Student: A non-local pseudopotential is Hermitian, so it conserves the norm just as a local potential does. Why should it change the continuity equation?

Lecturer: Because the norm is an integral over all space, and the continuity equation is a statement about each point. Fix the premises first. A particle of mass m, with no magnetic field and no spin-dependent force, obeys

iħ ∂ψ(r)/∂t = −(ħ²/2m)∇²ψ(r) + U(r)ψ(r) + ∫ V(r,r′)ψ(r′) d³r′.   (1)

Here r, r′ and later x and w are vectors, integrals without limits run over the whole range of their variables, and the time argument is suppressed. The local potential U is real. The kernel is Hermitian, V(r,r′) = V*(r′,r). It is smooth, and together with its derivatives it falls off faster than any power when either argument moves far from the origin. A finite sum Σ D_ij β_i(r) β_j*(r′) over smooth, localised projectors β_i, with a Hermitian matrix D_ij, is such a kernel. The wave function is smooth and bounded and has bounded derivatives. This admits scattering states and lets us exchange the order of integrations that contain V.

The scalar product is the ordinary one, with no overlap operator. We define the density and the paramagnetic current density by

ρ = |ψ|²,   j_p = (ħ/m) Im[ψ*∇ψ].   (2)

These count particles. For electrons, multiply them by −e, with e the elementary charge, to get charge and electric current.

Student: Then I differentiate ρ, and the potential drops out.

Lecturer: Do it term by term. Write the right side of (1) as Hψ. Since the real part of −i times a complex number is that number's imaginary part,

∂ρ/∂t = 2 Re[ψ* ∂ψ/∂t] = (2/ħ) Im[ψ* Hψ].

For the kinetic term use ψ*∇²ψ = ∇·(ψ*∇ψ) − |∇ψ|². The last piece is real, so this term contributes −(ħ/m)∇·Im[ψ*∇ψ] = −∇·j_p. The local potential gives U|ψ|², which is real and drops out, as you say. The third term multiplies ψ* at one point by ψ at other points, and nothing makes that product real. Hence

∂ρ/∂t + ∇·j_p = S,   S(r) = (2/ħ) Im[ψ*(r) ∫ V(r,r′)ψ(r′) d³r′].   (3)

Student: A source term creates particles. That contradicts the conservation of the norm.

Lecturer: Look at its total. Define

A(r,r′) = ψ*(r)V(r,r′)ψ(r′),   T(r,r′) = (2/ħ) Im A(r,r′),

so that S(r) = ∫ T(r,r′) d³r′. Hermiticity gives A(r′,r) = A*(r,r′). The real part of A is therefore symmetric under exchange of the two points, and the imaginary part is antisymmetric:

T(r′,r) = −T(r,r′).   (4)

Renaming the two integration variables turns the double integral of T into its own negative, so

∫ S(r) d³r = ∫∫ T(r,r′) d³r d³r′ = 0.   (5)

The same argument works for pairs of points that both lie in a region Ω. They cancel, and the integral of S over Ω reduces to the integral of T over r inside Ω and r′ outside. We may thus read T(r,r′) as a net rate of transfer from r′ to r, per unit volume at each end. What the kernel adds in one place it removes in another.

Student: If the total vanishes, why can't I ignore S in a stationary state?

Lecturer: With ∂ρ/∂t = 0, equation (3) becomes ∇·j_p = S. The flux of j_p out of a region equals the integral of S over that region, and (5) does not make this vanish when the boundary cuts through the range of the kernel. A current computed from j_p can then depend on where you put the measuring surface. If both V and ψ are real, T is zero, but in that case j_p is zero as well. For a state that carries current we have to keep S and look for a field j_NL with ∇·j_NL = −S.

Student: The transfer jumps from r′ to r without visiting the points between. How can it have a current density there?

Lecturer: We assign it a path. Take the straight segment r′ + s(r − r′), with s running from 0 to 1, and lay a thin tube of flux T along it. A tube of unit flux has the current density (r − r′) ∫₀¹ δ(x − r′ − s(r − r′)) ds at the field point x. Adding the tubes of all pairs gives the definition

j_NL(x) = (1/ħ) ∫∫ Im[ψ*(r)V(r,r′)ψ(r′)] (r − r′) ∫₀¹ δ(x − r′ − s(r − r′)) ds d³r d³r′.   (6)

Student: Two objections. Your source had 2/ħ and this has 1/ħ. And a current made of delta functions need not be a function at all.

Lecturer: The weight in (6) is T/2 because the double integral meets each pair twice. Exchanging r and r′ reverses both T and r − r′ and leaves the segment in place, so the two orders contribute equally.

For your second objection, use w = r − r′ and r′ as variables. The delta function sets r′ = x − sw, and therefore r = x + (1 − s)w. What remains is an ordinary integral:

j_NL(x) = (1/2) ∫ d³w w ∫₀¹ T(x + (1 − s)w, x − sw) ds.   (7)

The point x lies on the segment, so neither |x| nor |w|/2 exceeds the larger of |r| and |r′|. The decay of the kernel then makes (7) converge, together with its derivatives, and makes j_NL fall off faster than any power of |x|. Moreover, if the kernel vanishes unless both arguments lie inside a core sphere, j_NL vanishes outside that sphere, because a segment between two points of a ball stays in the ball.

Student: I still want to see its divergence.

Lecturer: Take any smooth test function φ(x) that vanishes outside a bounded region. Multiply (6) by ∇φ and integrate over x. The delta function evaluates ∇φ on the segment, and the chain rule gives

(r − r′)·∇φ(r′ + s(r − r′)) = (d/ds) φ(r′ + s(r − r′)).

The integral over s is then φ(r) − φ(r′), so

∫ j_NL·∇φ d³x = (1/2) ∫∫ T(r,r′) [φ(r) − φ(r′)] d³r d³r′.

In the term with φ(r′), exchange the variables and use (4). It becomes equal to the term with φ(r), which cancels the factor 1/2 and leaves ∫ Sφ d³r. On the left, integration by parts gives −∫ φ ∇·j_NL d³x. Since φ is arbitrary,

∇·j_NL = −S.   (8)

Insert this in (3):

∂ρ/∂t + ∇·j = 0,   j = j_p + j_NL.   (9)

This is the continuity equation with its conserved current. For independent particles in orbitals with fixed occupations, it holds for each orbital and hence for the weighted sum.

Student: You built j_NL to repair one equation. Does it have anything to do with the particle's velocity?

Lecturer: Integrate it over all space. The velocity operator is the Heisenberg derivative of position. With the momentum operator p = −iħ∇, and because U commutes with r,

v = (i/ħ)[H, r] = p/m + v_NL,   v_NL = (i/ħ)[V, r].

The kernel of v_NL is (i/ħ)V(r,r′)(r′ − r). Its diagonal matrix element, in whatever normalisation ψ has, is

⟨v_NL⟩ = −(i/ħ) ∫∫ A(r,r′)(r − r′) d³r d³r′.

The symmetric real part of A integrates to zero against the antisymmetric factor r − r′. The imaginary part brings a factor i, and (−i)·i = 1, so

⟨v_NL⟩ = (1/ħ) ∫∫ Im A(r,r′) (r − r′) d³r d³r′.

Now integrate (6) over x. The delta function gives 1, the integral over s gives 1, and the same expression is left. One more use of (4) turns (1/2)T(r − r′) into T r under the double integral. Altogether,

∫ j_NL d³x = ⟨v_NL⟩ = ∫ r S(r) d³r.   (10)

The non-local velocity is the dipole moment of the source. For a normalised, rapidly decaying wave packet, (2) also gives ∫ j_p d³x = ⟨p⟩/m. The volume integral of j is then ⟨v⟩, which equals d⟨r⟩/dt by Ehrenfest's theorem.

Student: But the straight line was your choice. I could send the flux along a curve.

Lecturer: You could. Replace the segment by a curve from r′ to r, and the factor r − r′ by its tangent vector, the derivative with respect to s. The chain rule again gives φ(r) − φ(r′), so (8) survives. The continuity equation fixes the divergence of the current and leaves the rest open.

Let K be the difference of two smooth fields that both satisfy (8). Then ∇·K = 0 throughout space, and by the Poincaré lemma

K = ∇×W,   W(x) = ∫₀¹ s K(sx) × x ds.   (11)

Conversely, adding the curl of any smooth field preserves (8). So the conserved current is unique up to a curl.

Student: Then I can add a curl and spoil (10).

Lecturer: Not with one that decays fast enough. By Gauss's theorem K has zero flux through every closed surface. If K falls off faster than 1/|x|², it also has zero flux through an infinite plane, as you see by closing the plane with a large hemisphere. For the volume integral, note that each Cartesian component obeys K_i = ∇·(x_i K). Its integral over a ball of radius R is therefore the flux of x_i K through the sphere, which is at most 4πR³ times the largest |K| on that sphere. If K falls off faster than 1/|x|³, this tends to zero. All currents that are localised in this sense share the volume integral (10).

Student: Let me test that condition with a current that needs no paths. I solve Poisson's equation ∇²Φ = −S and take ∇Φ as my current.

Lecturer: It satisfies (8), with

Φ(x) = (1/4π) ∫ S(r)/|x − r| d³r.

By (5) the multipole expansion has no monopole, and by (10) its dipole term is ⟨v_NL⟩·x/(4π|x|³). So when ⟨v_NL⟩ is not zero, your current decays as 1/|x|³ and just misses the condition. Its integral over a ball is the surface integral of Φ times the outward normal. Higher multipoles drop out as R grows, and the product of two components of the unit normal averages to δ_ij/3 over the sphere. Therefore

∫ ∇Φ d³x over the ball → ⟨v_NL⟩/3   as R → ∞.   (12)

Your current has the right flux through every closed surface, but its volume integral over large balls is one third of (10). The decay condition cannot be dropped.

Student: For transport I want the flux through a cross-section. Must I evaluate the whole of (6)?

Lecturer: No. Let z and z′ be the third components of r and r′, and integrate the third component of (6) over the plane at height z₀. The two transverse delta functions give 1. The remaining factor is

(z − z′) ∫₀¹ δ(z₀ − z′ − s(z − z′)) ds.

It equals +1 for z′ < z₀ < z, −1 for z < z₀ < z′, and 0 when both points lie on the same side. By (4) the two crossing cases contribute equally. The non-local flux is thus the integral of T over r above the plane and r′ below it. Adding the pairs with both points above changes nothing, since they cancel among themselves, and so

I_NL(z₀) = integral of S(r) over the half-space z > z₀.   (13)

Let I_p(z₀) be the flux of j_p through the same plane. For a stationary state confined to a channel along z, integrate (9) over a slab. No flux leaves sideways, so I_p + I_NL is the same at every cross-section.

Student: Show me a case where I can compute both parts separately and check their sum.

Lecturer: Take a model contact in a metal wiring line: two jellium leads joined into one straight channel, with one pseudo-atom at the origin. The electrons are independent and have the free electron mass. We represent the jellium by a potential that is constant along z and harmonic in the distance r⊥ from the axis,

U = ħ²r⊥²/(2ma⁴),

with an assumed width a. The lowest transverse mode is χ = exp(−r⊥²/2a²)/(a√π). Its energy is ħ²/(ma²), and the next mode lies higher by the same amount. The pseudo-atom has one normalised, spherical Gaussian projector of the same width and an assumed strength D:

V(r,r′) = D β(r)β(r′),   β = χ b(u)/√a,   b(u) = π^(−1/4) exp(−u²/2),   u = z/a.

For an electron incident from negative z with an assumed wave number k, write ψ = √n χ f(u), where n is the line density of the incident wave. The energy is ħ²/(ma²) + ħ²k²/2m, and the incident flux is I₀ = nħk/m. The kernel maps this state onto a multiple of χ, so no other transverse mode is mixed in. With κ = ka and λ = 2ma²D/ħ², equation (1) reduces to

f″ + κ²f = λ c b(u),   c = ∫ b(u)f(u) du,   (14)

where primes on f mean derivatives with respect to u. For κ < √2 the lowest mode is the single open channel.

Student: But c contains the unknown f.

Lecturer: It is a single number, so we can determine it afterwards. The outgoing Green function, which obeys g″ + κ²g = δ(u), is

g(u) = exp(iκ|u|)/(2iκ) = [sin κ|u| − i cos κu]/(2κ).

The scattering solution is therefore

f(u) = exp(iκu) + λ c q(u),   q(u) = ∫ g(u − y) b(y) dy.   (15)

The function q is even, because g and b are. We need two Gaussian integrals:

B = ∫ b(u) exp(iκu) du = √2 π^(1/4) exp(−κ²/2),

∫ b(u) b(u − y) du = exp(−y²/4).

The first gives Im q(u) = −B cos(κu)/(2κ). Together they give

∫ b q du = M − iB²/(2κ),   M = (1/κ) ∫₀^∞ exp(−y²/4) sin κy dy.

Multiply (15) by b, integrate, and solve the resulting linear equation for c:

c = B/(Δ + iΓ),   Δ = 1 − λM,   Γ = λB²/(2κ).   (16)

Far downstream q tends to B exp(iκu)/(2iκ). The transmitted amplitude is then 1 − iΓ/(Δ + iΓ) = Δ/(Δ + iΓ), and the transmission probability is

τ = Δ²/N,   N = Δ² + Γ².   (17)

Student: So far j_NL has not appeared, and I already have the transmission.

Lecturer: You read it off far from the atom, where j_NL has decayed. Now move the plane into the atom. Measure fluxes in units of I₀. From (2), the paramagnetic flux is

J_p(u) = I_p/I₀ = Im[f* f′]/κ.   (18)

From (3), the source integrated over a slab of thickness a du is I₀σ(u) du, with σ = (λ/κ) b Im[f* c]. Insert (15) and the expression for Im q:

Im[f* c] = Im c cos κu − Re c sin κu + λ|c|²B cos(κu)/(2κ).

By (16), Im c = −BΓ/N and λ|c|²B/(2κ) = BΓ/N, so the two cosine terms cancel. With Re c = BΔ/N we obtain

σ(u) = C b(u) sin κu,   C = −λBΔ/(κN).   (19)

The source is odd, so its total vanishes, as (5) requires. Equation (13) now gives the non-local flux,

J_NL(u) = I_NL/I₀ = C ∫ from u to ∞ of b(y) sin κy dy.   (20)

It is even in u and vanishes far away on both sides. The constant sum J_p + J_NL must therefore equal τ.

Student: And the velocity relation? Check it from the commutator, without using the current.

Lecturer: For one projector the commutator gives

⟨v_NL,z⟩ = −(2D/ħ) Im[⟨ψ|β⟩⟨β|z|ψ⟩].

Here ⟨β|ψ⟩ = √(na) c and ⟨β|z|ψ⟩ = a√(na) ∫ u b f du. The even part of f drops out of the last integral, and the odd part is i sin κu. Since ∫ u b sin κu du = −dB/dκ = κB, the integral equals iκB. Hence

⟨v_NL,z⟩ = −(2D/ħ) n a² κB Re c = I₀ a CκB.   (21)

On the other side, integration by parts with dJ_NL/du = −σ gives ∫ J_NL du = ∫ uσ du = CκB. The volume integral of the current along z is I₀a times this, which agrees with (21).

Student: Then give me numbers. How much would I lose by using j_p alone?

Lecturer: Assume a = 0.1 nm, D = −3 eV and k = 9 nm⁻¹, and take k as the Fermi wave number of the leads. These are parameters of the model, and the results belong to the model. They give κ = 0.900, below √2, so one channel is open, and λ = −0.787. Then B = 1.26, M = 1.20, Δ = 1.95 and Γ = −0.690, and the transmission is τ = 0.8884.

The source amplitude is C = 0.502. It is positive, so the kernel removes particles just upstream of the atom's centre and returns them just downstream. In the following table J_p comes from the wave function through (15) and (18), while J_NL comes separately from (20).

z/a     J_p        J_NL       sum
0       0.6276     0.2608     0.8884
1/2     0.6668     0.2216     0.8884
1       0.7530     0.1354     0.8884
2       0.8710     0.0174     0.8884
3       0.8881     0.0002     0.8884

The volume integral of the non-local current along z, equal to ⟨v_NL,z⟩, is I₀ times 0.0567 nm.

For spin-degenerate electrons between reflectionless reservoirs, at zero temperature and vanishing bias, the Landauer formula gives the conductance τe²/(πħ). If you replaced τ by the paramagnetic flux through the plane of the atom's centre, you would underestimate that conductance by 29.4 percent. With j_p + j_NL you obtain 0.8884 e²/(πħ) at every cross-section.

The dip of J_p inside the atom, down to 0.6276 at the centre, is exactly filled by the peak of J_NL, as you see when both fluxes are plotted against the position z/a of the plane for a = 0.1 nm, D = −3 eV and k = 9 nm⁻¹. Their sum is the horizontal line at τ = 0.8884. About three widths a from the centre the non-local flux has all but vanished, and from there outwards j_p alone gives the transmission.

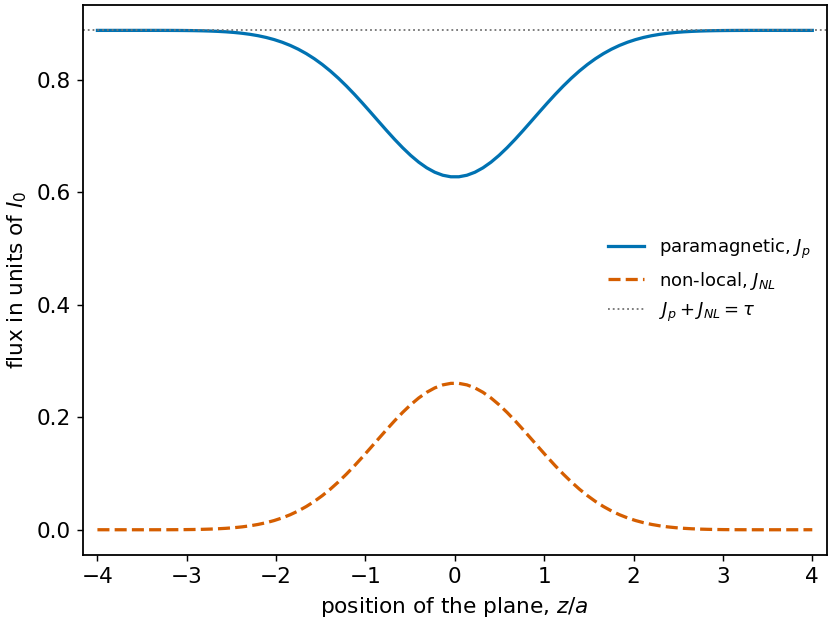

